Heavy–light splitting in strained core-shell wires and spheres

A stretched cylindrical core splits the valence band edge at Γ, while a concentric spherical core with the same misfit leaves it degenerate. The result is derived below for a model wire of the GaAs/InGaAs kind with a tensile core.

System and conventions

The core has radius Rc, the shell has outer radius Rs, and f = (Rc/Rs)² is the core's share of the cross-section. Both parts are linear, isotropic solids with the same Lamé constants λ and μ, both positive, so that Poisson's ratio is ν = λ/(2(λ + μ)). The interface is coherent and the outer surface is free. The wire is long with free ends, and the section considered lies far from them: the fields do not depend on z, and the net axial force is zero.

The misfit is m = (a_shell − a_core)/a_core, formed with the stress-free lattice constants. It is positive for a tensile core. Strains are kept to first order in m.

Displacements u are measured from the stress-free shell lattice. On this scale the stress-free core has strain −m along each axis. The elastic strain ε, which causes stress and shifts the bands, is therefore the total strain plus m in the core, and equals the total strain in the shell.

The wire axis z is the crystal direction [001], and x and y are the other cubic axes. The transverse core strains are εxx = εyy = ε⊥, and the quantity sought is S = εzz − ε⊥. One abbreviation is used throughout:

κ = (3λ + 2μ)/(λ + 2μ) = (1 + ν)/(1 − ν).

Energies are electron energies, counted upward. "Heavy" and "light" denote the states Jz = ±3/2 and Jz = ±1/2 with respect to the wire axis.

The result

S = m (1 − f)(1 + ν)/(2(1 − ν))

E(heavy) − E(light) = −2bS, with magnitude ΔE = 2|bS|

Here b is the tetragonal deformation potential. The radii enter through Rc/Rs alone; misfit, Poisson's ratio and b set the scale. For a concentric sphere S = 0 and ΔE = 0.

First derivation: matching displacements, then a spin-3/2 matrix

Step 1. Displacements. In each region, radial equilibrium with uniform axial strain requires d/dr[(1/r) d(r u)/dr] = 0. The solutions are r and 1/r, and the second is excluded on the axis:

core: u = A r
shell: u = C r + B Rc²/r

The total axial strain e is the same in both regions. The core's elastic strains are thus ε⊥ = A + m and εzz = e + m, uniform over the core.

Step 2. Interface. Continuity of u at Rc gives A = C + B. Continuity of the radial stress gives

2(λ + μ)(A + m) + λ(e + m) = 2(λ + μ)C − 2μB + λe.

Inserting A − C = B leaves 2(λ + 2μ)B = −(3λ + 2μ)m, hence B = −κm/2.

Step 3. Free surface. Zero radial stress at Rs gives 2(λ + μ)C + λe = 2μfB, or

2(λ + μ)C + λe = −μκmf. (i)

Step 4. Axial force. The axial stress is 2λ(A + m) + (λ + 2μ)(e + m) in the core and 2λC + (λ + 2μ)e in the shell. Weighting them by f and 1 − f and setting the sum to zero gives

2λC + (λ + 2μ)e + f[2λB + (3λ + 2μ)m] = 0.

The bracket equals −λκm + κ(λ + 2μ)m = 2μκm. Therefore

2λC + (λ + 2μ)e = −2μκmf. (ii)

Step 5. Solution. Multiply (ii) by λ + μ, multiply (i) by λ, and subtract. The terms in C cancel:

μ(3λ + 2μ)e = −μκmf(λ + 2μ), so e = −mf.

Equation (i) then gives C = −mf(1 − 3ν)/(2(1 − ν)). The elastic core strains follow:

εzz = m(1 − f)
ε⊥ = m(1 − f)(1 − 3ν)/(2(1 − ν))

Their difference is S = m(1 − f)[2(1 − ν) − (1 − 3ν)]/(2(1 − ν)), which is the stated expression.

Step 6. Band edge. Within the fourfold Γ8 valence edge, the Bir–Pikus Hamiltonian without shear strain is

H = a(εxx + εyy + εzz) − b[(Jx² − 5/4)εxx + (Jy² − 5/4)εyy + (Jz² − 5/4)εzz],

where a is the hydrostatic deformation potential of the valence edge and Jx, Jy, Jz are the spin-3/2 matrices. With εxx = εyy = ε⊥ and Jx² + Jy² + Jz² = 15/4, this becomes

H = a(2ε⊥ + εzz) − bS(Jz² − 5/4).

The last bracket is +1 for Jz = ±3/2 and −1 for Jz = ±1/2. The heavy pair shifts by −bS, the light pair by +bS, and their separation is −2bS.

Step 7. Sphere. Now u = A r in the core and u = C r + B Rc³/r² in the shell. The core displacement is A times the position vector, so its elastic strain is A + m along every axis and has no shear part. With g = (Rc/Rs)³, the three conditions are

A = C + B
(3λ + 2μ)(A + m) = (3λ + 2μ)C − 4μB
(3λ + 2μ)C = 4μgB

They give B = −κm/3 and

A + m = 2m(1 − g)(1 − 2ν)/(3(1 − ν)).

The core is strained, but equally along all axes. Hence S = 0, H is a multiple of the unit matrix, and the edge shifts without splitting.

Second derivation: a potential, a uniform correction, and p orbitals

Step 1. Infinite body. Let the shell material first extend to infinity, with total axial strain zero. Set u = ∇φ, and let χ be 1 in the core and 0 outside. The normal stress along axis i is

λ∇²φ + 2μ∂i²φ + (3λ + 2μ)mχ,

and the shear stresses are 2μ∂i∂jφ. Equilibrium requires the gradient of (λ + 2μ)∇²φ + (3λ + 2μ)mχ to vanish. Since the strain vanishes far away, this sum is zero everywhere, so

∇²φ = −κmχ.

Step 2. Cylinder. Inside, axial symmetry gives φ = −κmr²/4 plus a constant. The total strain is −κm/2 along x and y and zero along z. Adding m along each axis leaves the difference unchanged, so the infinite body has

S∞ = κm/2.

Outside, Gauss's theorem gives u = −κmRc²/(2r). This field has no dilatation, so its radial stress is 2μ du/dr = μκmRc²/r² and its axial stress is zero. Inside, the radial stress is μκm, which matches the outside value at Rc, and the axial stress is −λκm + (3λ + 2μ)m = 2μκm.

Step 3. Cutting out the wire. On a cylinder of radius Rs the radial stress is μκmf, and the mean axial stress over the section is 2μκmf. A free wire requires both to vanish. Add a uniform stress to core and shell alike:

transverse: −μκmf
axial: −2μκmf

Because the elastic constants are equal, this stress produces the same uniform strain in both parts and keeps the interface intact. By Hooke's law it changes S by the stress difference divided by 2μ, which is −κmf/2. The sum is

S = κm/2 − κmf/2 = κm(1 − f)/2,

in agreement with the first derivation. The factor 1 − f is the infinite-body anisotropy minus the part released by the free surface and free ends.

Step 4. Band edge. Describe the valence edge by orbitals X, Y and Z with spin ↑ or ↓. An orbital's energy shift is P times the strain along its own axis plus Q times the sum of the other two strains:

E_X = E_Y = Pε⊥ + Q(ε⊥ + εzz)
E_Z = Pεzz + 2Qε⊥

Thus E_Z − E_X = (P − Q)S. The deformation potentials are a = (P + 2Q)/3 and b = (P − Q)/3. These are the a and b of the first derivation, since both descriptions give (P + Q)ε⊥ + Qεzz for Jz = 3/2.

Spin-orbit coupling fixes the composition of the quartet:

Jz = 3/2: (X + iY)↑/√2, up to a phase
Jz = 1/2: [2Z↑ − (X + iY)↓]/√6

Their time-reversed partners have the same energies. Equal strain along x and y prevents the strain from mixing states of different Jz. The heavy state contains no Z orbital, and the light state contains Z with weight 2/3. Therefore

E(light) − E(heavy) = (2/3)(E_Z − E_X) = (2/3)(3bS) = 2bS.

This is again the stated splitting, with the same sign.

Step 5. Sphere. Inside a sphere φ = −κmr²/6 plus a constant, so the total strain is −κm/3 along each axis. The stress on the concentric surface Rs is a uniform radial tension 4μκmg/3. A uniform hydrostatic stress of opposite sign removes it and adds equal strain along each axis. Then E_X = E_Y = E_Z, and no splitting arises.

Worked example

Take a wire with Rc = 30 nm and Rs = 60 nm. The model's other parameters are assumed: m = 0.01, ν = 0.3 and b = −2 eV.

1. The area fraction is f = 0.250.
2. The strain anisotropy is S = 0.696 %.
3. The splitting is ΔE = 27.9 meV. Since b is negative and S positive, the heavy pair lies above the light pair.

The same formula can be used to choose a shell. As f tends to zero, the splitting tends to its upper bound ΔEmax = |b|mκ, here 37.1 meV. For a smaller target ΔE,

Rs = Rc/√(1 − ΔE/ΔEmax).

A target of 20 meV with the same core requires Rs = 44.2 nm. Scaling both radii by a common factor leaves ΔE unchanged.

The plot below shows the wire's splitting ΔE against Rs/Rc, with m = 0.01, ν = 0.3 and b = −2 eV held fixed. It rises steeply from zero for a core without a shell, then levels off towards ΔEmax. The target of 20 meV is reached at Rs/Rc = 1.47, where the curve is still steep.

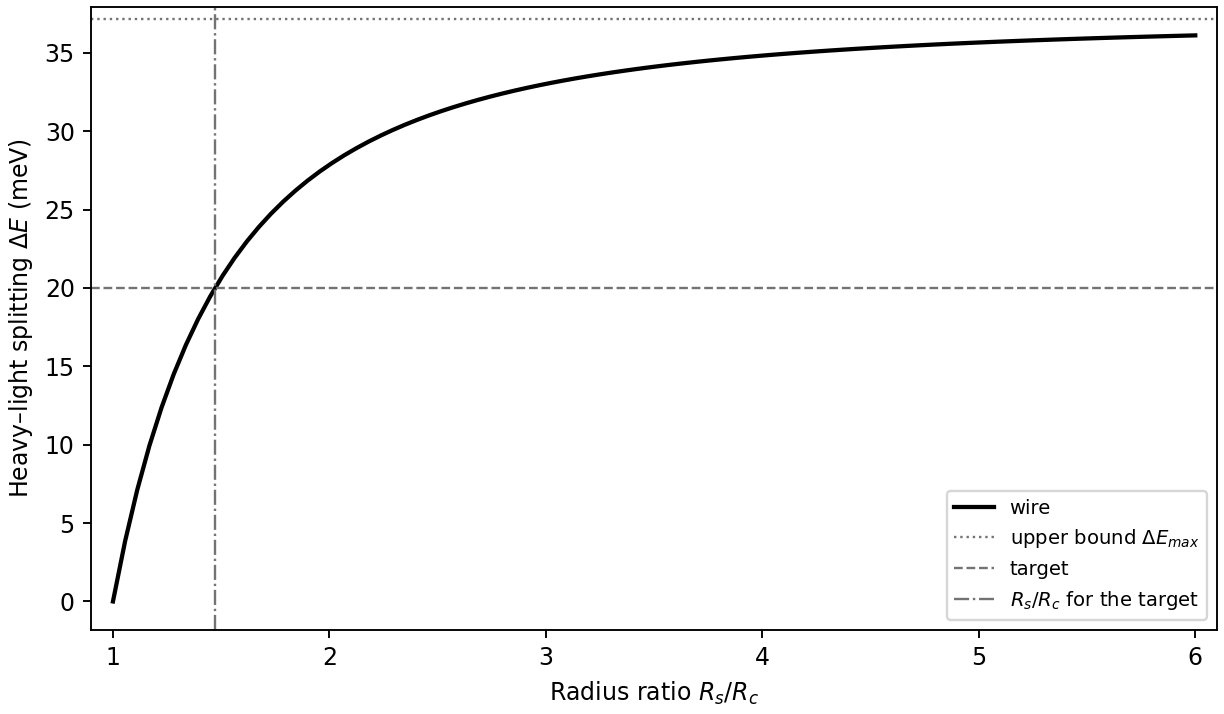

What each route assumes

Both routes assume small strain, linear isotropic elasticity with equal constants, a coherent interface, concentric boundaries, a free outer surface without surface stress, and, for the wire, free ends far away. Both give bulk band edges in the Γ8 quartet: confinement energies and strain coupling to the split-off band are left out. For the wire, both take the axis along [001].

The first route further assumes a purely radial displacement in each cross-section and a common axial strain. It uses equal constants when the interface conditions are combined. Its band step takes the spin-3/2 Hamiltonian as given.

The second route assumes that the infinite-body displacement is the gradient of a potential. It relies on equal constants when one uniform stress is added to both parts, and on concentric boundaries for the surface traction to be uniform. Its band step takes p-like orbitals, with the quartet's composition fixed by spin-orbit coupling.